Model run finished: an isolated d shell with spin–orbit coupling in a cubic field, holding five electrons. The energy includes a Hubbard-type penalty of strength $U$, which charges each state of occupation $f$ an amount $\tfrac{U}{2}f(1-f)$. Full and empty states are free. I have three versions of the shell: one free to be magnetic, one held nonmagnetic by time-reversal symmetry, and one "spin-averaged", in which I made both spins equal and threw away everything that ties spin to orbital motion.

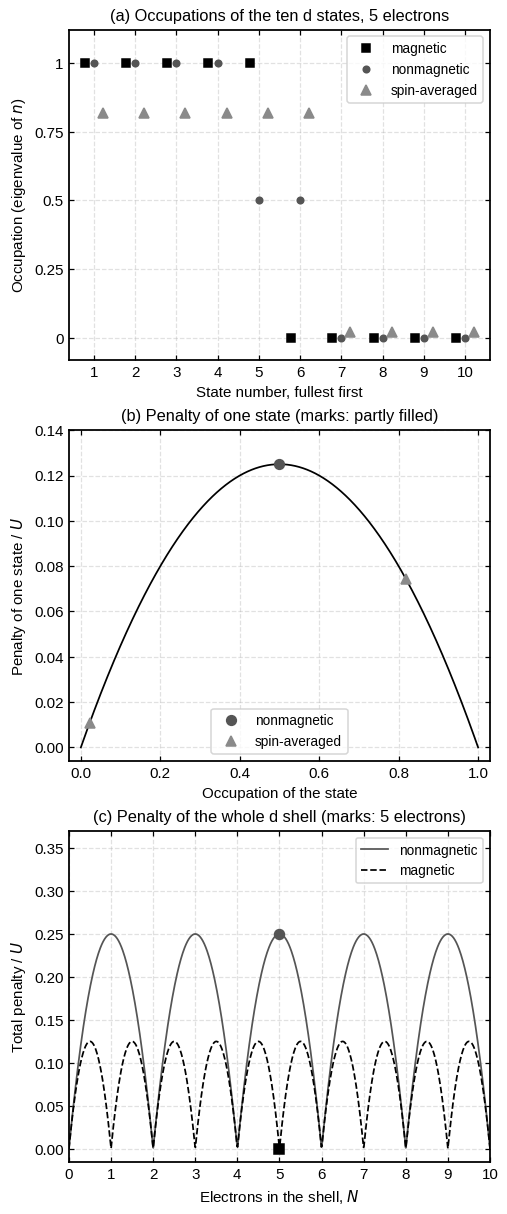

What catches my eye is panel (c). The solid arches are wider than the dashed ones and also taller, apparently by the same factor. Yet near $N=0$ the two curves leave the axis together, and only later does the dashed one bend away.

**First idea: the solid curve shows the price of having no moment.** That fails at once. Follow it to $N=4$ or $N=6$: the shell is still nonmagnetic there, and look what it pays. The dashed curve, for its part, pays between whole numbers although it is free to be magnetic.

**Second idea: the price is for sharing.** Time reversal ties the states into pairs with equal occupation, so an odd electron has to be split between two partners. Those are the two circles standing apart from the rest in (a). The magnetic shell puts the same electron into one state. (This is a low-spin filling, not five parallel spins.)

If $q$ electrons are spread evenly over $g$ states, each state has $f=q/g$, and the total is

$$P=g\cdot\frac U2\,\frac qg\left(1-\frac qg\right)=\frac U2\,q\left(1-\frac qg\right).$$

So the arch for $g$ states is the curve in (b) enlarged $g$ times in both directions. Enlarging both axes equally leaves the starting slope alone, which is why the curves set off together. The first sliver of charge costs $U/2$ per electron however many states share it. Sharing only delays the bend back down.

Test away from the peaks, at $N=4.5$. The open pair shares half an electron, so $f=0.25$ in each state. The curve in (b) is at about 0.094 there, and twice that is 0.19. The solid curve in (c) at 4.5: yes, 0.19. The dashed curve is at its top at that same place, already about to turn down.

For this run $U$ is 2.18 eV, so the gap between the circle and the square in (c) is worth about half an electronvolt. The one-electron energies are the same in both solutions, so that gap is the whole cost of the constraint in this model.

**Now the triangles.** Panel (c) has none. Where would one go at $N=5$?

Quick guess from the law: averaging spreads the five electrons over the six lower orbital states, so $g=6$ and $q=5$:

$$P\approx\frac U2\cdot5\left(1-\frac56\right)=0.42\,U.$$

That is already above the frame. Now with the heights of the two triangles in (b), six states of one kind and four of the other:

$$6\times0.074+4\times0.011=0.49,$$

again in units of $U$. My guess was low because the upper four states are not quite empty. Spin–orbit coupling mixes a little of them into the filled levels, and the averaging turns that mixing into fractional occupation. Each of the four holds only about 0.02 electrons, but they sit on the steep flank of (b), where small occupations are charged at nearly the full starting rate. The six lower states lose the same charge, which moves them towards the top of the arch, so they cost more too.

The spin-averaged shell and the properly constrained one therefore have the same electron count and no moment, but very different bills. "Nonmagnetic" doesn't fix the penalty. The ten occupations in (a) do: charge each one by (b) and add. Counting the sharers is a shortcut for when they share evenly.

**Use it elsewhere.** Put one electron into $g$ states evenly:

$$P=\frac U2\left(1-\frac1g\right).$$

This rises with $g$ but never reaches $U/2$.

Try a cerium ion with one f electron in a cubic crystal. Its lowest spin–orbit level, $j=\tfrac52$, splits into a doublet and a quartet. Suppose I want to know which lies lower, and I keep full symmetry by filling each level evenly. The quartet pays $\tfrac38U$. The doublet's bill can be read from (c), on the solid arch at $N=1$. Subtract, and the quartet is handicapped by $U/8$.

With $U=4$ eV, chosen only for the estimate, that is 0.5 eV. Crystal-field splittings in such ions are typically some tens of meV at most. The penalty would put the doublet lower almost regardless of the crystal field.

Letting the electron occupy a single state, in the doublet or in the quartet, sets $g=1$ in both cases, and this handicap vanishes. Note for the next run: before comparing two evenly filled levels, count how many states share the electron in each.